Polarization functional of a dipolar solvent and the nonlocal Born energy

1. Model and conventions

I take a Stockmayer fluid: classical molecules with a Lennard-Jones pair potential and a rigid point dipole p n at the centre, n being a unit vector. Units are SI, β = 1/(k_B T), and dω is the element of solid angle divided by 4π. The mean number density ρ is uniform. If w(r, n) is the distribution of orientations at r, with ∫ w dω = 1, the polarization and the degree of alignment are

P(r) = pρ ∫ n w dω,   Ω = |P|/(pρ),   0 ≤ Ω < 1.

Fourier transforms are A(k) = ∫ A(r) exp(−ik·r) d³r. The letters k and r stand for vectors in dot products and for their lengths elsewhere; k̂ and r̂ are unit vectors and I is the unit tensor. The coupling strength is y = βρp²/(9ε₀).

External charges act through their vacuum field E₀. Between plates with surface charges ±σ it is σ/ε₀ along the normal. An ion is a rigid, spherically symmetric charge distribution with transform q f(k), f(0) = 1, so that

E₀(k) = −i k̂ q f(k)/(ε₀k).   (1)

The ion excludes no volume. When I treat it, the plates are uncharged and infinitely far away. ΔG is the reversible work of charging it in the solvent less the same work in vacuum, at fixed T and ρ.

The bound charge −∇·P adds −P_L/ε₀ to the field, where P_L is the part of P(k) along k. I define the longitudinal dielectric function by E₀ − P_L/ε₀ = E₀/ε_L(k) in a weak field, that is,

P_L = ε₀ χ(k) E₀,   χ(k) = 1 − 1/ε_L(k).   (2)

I want two results. The first is the orientational part of the ideal free energy, measured from the isotropic state:

βF_id = ∫ ρ s(Ω) d³r,   s(Ω) = Ωx + ln(x/sinh x),   (3)

where x solves L(x) = Ω and L(x) = coth x − 1/x is the Langevin function. The second holds to order q²:

ΔG = −[q²/(4π²ε₀)] ∫₀^∞ dk f(k)² [1 − 1/ε_L(k)].   (4)

For an explicit ε_L both routes need the dipolar kernel. Two dipoles have the energy p² n₁·K(r)·n₂, with K(r) = (I − 3r̂r̂)/(4πε₀r³). I represent the repulsive core by setting K = 0 for r < d. The average of (I − 3r̂r̂) exp(−ik·r) over the directions of r is (3k̂k̂ − I) j₂(kr), with j₂ a spherical Bessel function. Since j₂(u)/u = −d[j₁(u)/u]/du, the radial integral from d to infinity gives

K(k) = (k̂k̂ − I/3) h(kd)/ε₀,   h(u) = 3j₁(u)/u = 3(sin u − u cos u)/u³.   (5)

The longitudinal eigenvalue is K_L = 2h/(3ε₀) and the two transverse ones are K_T = −h/(3ε₀).

I will need bounds on h. It is the mean of cos(k·r) over a ball of radius d, so h ≤ h(0) = 1. The function sin u − u cos u has the derivative u sin u, so h > 0 up to u = π. Beyond that point |h| ≤ 3√(1 + u²)/u³ < 1/2. Hence −1/2 < h ≤ 1.

2. First route: minimizing a density functional

The ideal free energy of rotors with the one-body density ρw splits into a translational term, constant at fixed ρ, and the orientational term

βF_id[w] = ∫ d³r ρ ∫ w ln w dω.

I minimize this at each point with ∫ w dω = 1 and ∫ n w dω = P/(pρ) held fixed. With a vector multiplier λ for the second constraint, stationarity makes ln w equal to λ·n plus a constant. Writing x = |λ| and μ for the cosine of the angle between n and λ, the normalization integral is ½∫₋₁¹ exp(xμ) dμ = sinh x/x, and so

w*(n) = (x/sinh x) exp(λ·n).

The mean of n points along λ and has the length d ln(sinh x/x)/dx = L(x). The constraint therefore puts λ along P and requires L(x) = Ω. The derivative L′(x) is the variance of μ and is positive, so L rises monotonically from 0 to 1 and the solution is unique. Averaging ln w* = λ·n + ln(x/sinh x) with w* gives Ωx + ln(x/sinh x), which is (3).

To see that this is the minimum, I take any other w that meets the constraints. Because ln w* is linear in n, it has the same average with w as with w*. Then

∫ w ln w dω − ∫ w* ln w* dω = ∫ w ln(w/w*) dω ≥ 0

by Gibbs' inequality.

On differentiating s, the terms in dx/dΩ cancel because L(x) = Ω, which leaves s′(Ω) = x. Inverting L = x/3 − x³/45 + … gives x/3 = Ω + (3/5)Ω³ + …, and hence

s = (3/2)Ω² + (9/20)Ω⁴ + ….   (6)

Next I add the interactions in mean field, with a pair distribution that is 0 for r < d, 1 for r > d, and independent of orientation. The Lennard-Jones energy is then a constant. The dipolar and external energies depend on w through P alone, so the minimization just done carries over:

F[P] = k_B T ∫ ρ s(Ω) d³r + ½ ∬ P(r)·K(r − r′)·P(r′) d³r d³r′ − ∫ P·E₀ d³r.   (7)

In the quadratic limit I keep the first term of (6). The ideal free energy density becomes 3k_B T|P|²/(2ρp²) = |P|²/(6yε₀). Parseval's theorem and (5) separate the modes:

F = ∫ d³k/(2π)³ [A_L|P_L|²/(2ε₀) + A_T|P_T|²/(2ε₀) − Re(P_L*·E₀)],

A_L = (1 + 2yh)/(3y),   A_T = (1 − yh)/(3y).

Here P_T is the transverse part and the star on P_L denotes the complex conjugate. By the bounds on h, both coefficients are positive at every k when y < 1, which I assume. The field (1) is longitudinal, so the minimum lies at P_T = 0 and P_L = ε₀E₀/A_L. Comparison with (2) identifies 1/A_L as χ:

χ(k) = 1 − 1/ε_L(k) = 3y/[1 + 2y h(kd)].   (8)

At the minimum the quadratic term is ε₀χ|E₀|²/2 and the coupling term is −ε₀χ|E₀|². The functional omits the vacuum self-energy of the ion and vanishes at q = 0, so its minimum is ΔG:

ΔG = −(ε₀/2) ∫ d³k/(2π)³ χ(k)|E₀(k)|².   (9)

I insert |E₀|² = q²f²/(ε₀²k²) and d³k/(2π)³ = k² dk/(2π²). The factors k² cancel, the prefactor becomes q²/(4π²ε₀), and (4) follows.

3. Second route: counting configurations and averaging over fluctuations

Here I use no variational principle. I take a cell holding N independent, freely rotating dipoles and ask for the probability density W_N(m) of their mean orientation m = (n₁ + … + n_N)/N, whose length is Ω. One dipole has the characteristic function φ(t) = ∫ exp(it·n) dω = sin|t|/|t|. The Fourier representation of the delta function that fixes m gives

W_N(m) = N³ ∫ d³t/(2π)³ exp(−iN t·m) φ(t)^N.   (10)

The function φ is entire and falls off as 1/|t| along real directions, so for N ≥ 4 I may shift the contour to t = τ − iλ. Here τ is real and λ is a fixed real vector along m, of length x. At τ = 0, φ equals sinh x/x. As a function of λ, ln(sinh x/x) has a gradient of length L(x), and its matrix of second derivatives has the eigenvalues L′(x) along λ and L(x)/x, twice, across it. The exponent per dipole is therefore

−xΩ + ln(sinh x/x) + iτ∥[L(x) − Ω] − ½[L′(x)τ∥² + (L(x)/x)τ⊥²] + ….

The choice L(x) = Ω removes the linear term and makes τ = 0 a saddle point. On the shifted contour |φ| is largest there, since at any other τ the phases exp(iτ·n) differ between orientations. For large N and fixed Ω < 1, Laplace's method leaves three Gaussian integrals:

W_N(m) ≃ (N/2π)^(3/2) [x/(Ω√L′(x))] exp(−N[Ωx + ln(x/sinh x)]).   (11)

By Boltzmann's relation the free energy of the cell at given m, measured from m = 0, is k_B T ln[W_N(0)/W_N(m)]. By (11) this is k_B T N s(Ω) plus a term that stays bounded as N grows. Independent cells multiply their probabilities, and a cell of volume ΔV holds N = ρΔV dipoles. Summing over cells and keeping the term proportional to N gives (3).

To check (11), I do the angular integral in (10):

W_N = [N²/(2π²Ω)] ∫₀^∞ t sin(NΩt) (sin t/t)^N dt.

At Ω = 0.5 I find x = 1.80 and s = 0.409. Numerical integration gives a ratio of W_N to (11) of 0.909 for N = 10 and 0.969 for N = 30, closer to 1 for the larger cell.

For the ion I return to the interacting fluid. Let Π(r) = p Σᵢ nᵢ δ(r − rᵢ) be the microscopic polarization. The ion adds U = −∫ Π·E₀ d³r to the energy of each configuration, so the ratio of partition functions gives

ΔG = −k_B T ln⟨exp(−βU)⟩,

where the average is over the homogeneous, isotropic fluid without the ion. Reversing all dipoles leaves the Stockmayer energy unchanged and reverses U. The odd cumulants of U therefore vanish, and

ΔG = −(β/2)⟨U²⟩ + O(q⁴).

Translational invariance lets me write ⟨Π(k) Π(k′)*⟩ = (2π)³ δ(k − k′) C(k). Isotropy splits the tensor C into a longitudinal part C_L and a transverse part C_T. Because E₀ is longitudinal,

⟨U²⟩ = ∫ d³k/(2π)³ C_L(k)|E₀(k)|².

To relate C_L to ε_L, I expand the mean polarization in the presence of the field to first order: P = −β⟨ΠU⟩, or P_L = βC_L E₀. Comparison with (2) gives

βC_L(k) = ε₀[1 − 1/ε_L(k)].   (12)

With (1) and (12),

ΔG = −½ ∫₀^∞ [k² dk/(2π²)] ε₀[1 − 1/ε_L(k)] q²f²/(ε₀²k²),

which is (4) again.

It remains to find C_L for the model. The terms in which a molecule is paired with itself contribute C₀I, with C₀ = ρp²/3. For distinct molecules I keep the open chains of dipolar bonds, with every molecule of a chain placed uniformly and oriented freely. Each molecule supplies a factor C₀ and each bond a factor −βK, and the convolutions become products in k. Removing the first link of a chain leaves another chain, so

C = C₀I − βC₀ K C.

I adopt this equation as the closure. Since βC₀ = 3yε₀, the eigenvalues of (5) give

C_L = C₀/(1 + 2yh),   C_T = C₀/(1 − yh).

These variances are positive at every k for y < 1, and (12) reproduces (8).

4. The fluid between plates and around an ion

For numbers I assume a model fluid with d = 0.3 nm, ρd³ = 0.8 and p = 0.7 D, at T = 300 K. Then y = 0.489. At k → 0, equation (8) gives the dielectric constant

ε = (1 + 2y)/(1 − y) = 3.88.

Between the plates I take P along the normal, so that it is longitudinal. I take the gap to be much wider than d and P to be uniform in its interior, where K_L = 2/(3ε₀) then applies. The free energy density from (7) is

ρk_B T s(Ω) + P²/(3ε₀) − Pσ/ε₀.

Setting its derivative to zero, with s′ = x and P = pρΩ, gives

x + 6y L(x) = X,   X = βpσ/ε₀.   (13)

The left side increases with x, so there is one root. The macroscopic field is E = (σ − P)/ε₀, and (13) can be rewritten as x = βp[E + P/(3ε₀)]. The multiplier x is thus the energy of a dipole in the Lorentz local field, in units of k_B T. The apparent permittivity is ε_app = σ/(σ − P) = 1/(1 − 9yΩ/X), which tends to ε as σ → 0. For the model:

σ = 0.01 C/m²:  X = 0.637,  x = 0.323,  Ω = 0.107,  ε_app = 3.84
σ = 0.05 C/m²:  X = 3.18,  x = 1.74,  Ω = 0.490,  ε_app = 3.10
σ = 0.1 C/m²:  X = 6.37,  x = 4.14,  Ω = 0.759,  ε_app = 2.11

The fall of ε_app comes from the terms of (6) beyond the first, since the first alone gives ε at every σ.

For the ion I take a charged shell of radius a, with f = sin(ka)/(ka). Because ∫₀^∞ (sin v/v)² dv = π/2, the integral of f² over k is π/(2a). If ε_L is replaced by the constant ε, equation (4) becomes the Born energy

ΔG_Born = −[q²/(8πε₀a)] (1 − 1/ε).   (14)

With the nonlocal response (8), the bound h ≤ 1 gives χ(k) ≥ χ(0), so in this model ΔG is more negative than ΔG_Born. Substituting v = ka in (4) and using the boundedness of χ, I find that ΔG/ΔG_Born tends to 1 for a/d → ∞. For a/d → 0 it tends to 1 + 2y, since χ → 3y at large k. With my parameters 3y exceeds 1, so ε_L is negative at large k, while χ, which enters (4), stays finite.

The fall of ΔG/ΔG_Born from 1 + 2y = 1.98 toward 1 takes place mostly at radii smaller than the core diameter d. The curve is (4) with the response (8), divided by (14) and plotted against a/d at fixed y = 0.489. At a = d the ratio is already down to 1.15, and for larger ions it approaches the Born limit slowly.

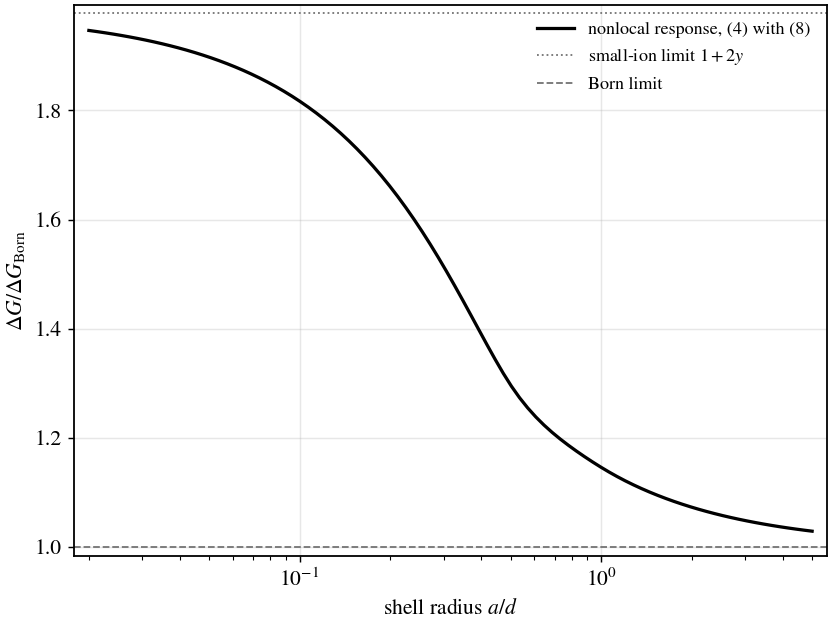

To evaluate the integral I write

χ = 3y − 6y²h + 12y³h²/(1 + 2yh).

The term in h can be done in real space. The quantity (2/π)∫₀^∞ f² [sin(kR)/(kR)] dk is the mean inverse distance between two shells whose centres are R apart. Averaging 1/max(r, a), the potential of one shell, over the other gives (1/a)[1 − R/(4a)] for R ≤ 2a. Now h(kd) is the mean of sin(kR)/(kR) over a ball of radius d, in which the mean of R is 3d/4. For a ≥ d/2, therefore,

ΔG = −[q²/(8πε₀a)] [3y − 6y²(1 − 3d/(16a)) + 24y³aJ/(πd)],

J = ∫₀^∞ du f(u/d)² h(u)²/[1 + 2y h(u)].

The energies below are the coefficients of (q/e)², with e the elementary charge, and describe the model in the limit of weak charge:

a/d = 0.5:  ΔG_Born = −3.56 eV,  ΔG = −4.62 eV,  ratio 1.30
a/d = 1:  ΔG_Born = −1.78 eV,  ΔG = −2.04 eV,  ratio 1.15
a/d = 3:  ΔG_Born = −0.594 eV,  ΔG = −0.622 eV,  ratio 1.05

5. What each route assumes

Both routes take classical, rigid, nonpolarizable dipoles and a solvent that is homogeneous and isotropic in the absence of the field. Both treat the ion as a source of field that excludes no volume, which is why the bulk ε_L appears in (4).

The first route starts from the ideal functional of density functional theory and holds the density fixed. It obtains (3) pointwise, for any Ω < 1, without dividing space into cells. To get (7) it adds the mean-field premise of a step-like pair distribution independent of orientation. That functional is nonlinear in P and yields the saturation law (13). For (4) the route needs Ω ≪ 1 everywhere: by (6), the first omitted term of s is (3/10)Ω² times the one kept. It also needs a positive quadratic form, which for the model means y < 1. The step to (9) holds for any positive A_L(k), whatever its origin.

The second route obtains (3) as the leading term for large N. It needs independent rotors, and cells that hold many molecules while P is uniform across each. Its derivation of (4) uses neither cells nor a mean field. It needs the cumulant expansion in q, symmetry under reversal of all dipoles, and a finite ⟨U²⟩. It thus gives (4) as the q² term of ΔG with the ε_L of the interacting fluid itself. It leaves the positions free as well: the first-order change of the density is −β times the correlation of the microscopic density with U, and this vanishes under dipole reversal. Holding the density fixed in the first route therefore does not affect the order q².

The explicit form (8) needs one more premise in the second route, the chain closure. That closure and the mean-field term of (7) both use the cut-off kernel K as the entire orientational coupling between molecules. Equation (8) and the numbers drawn from it depend on this shared premise, while (3), (4) and the Born limit (14) do not.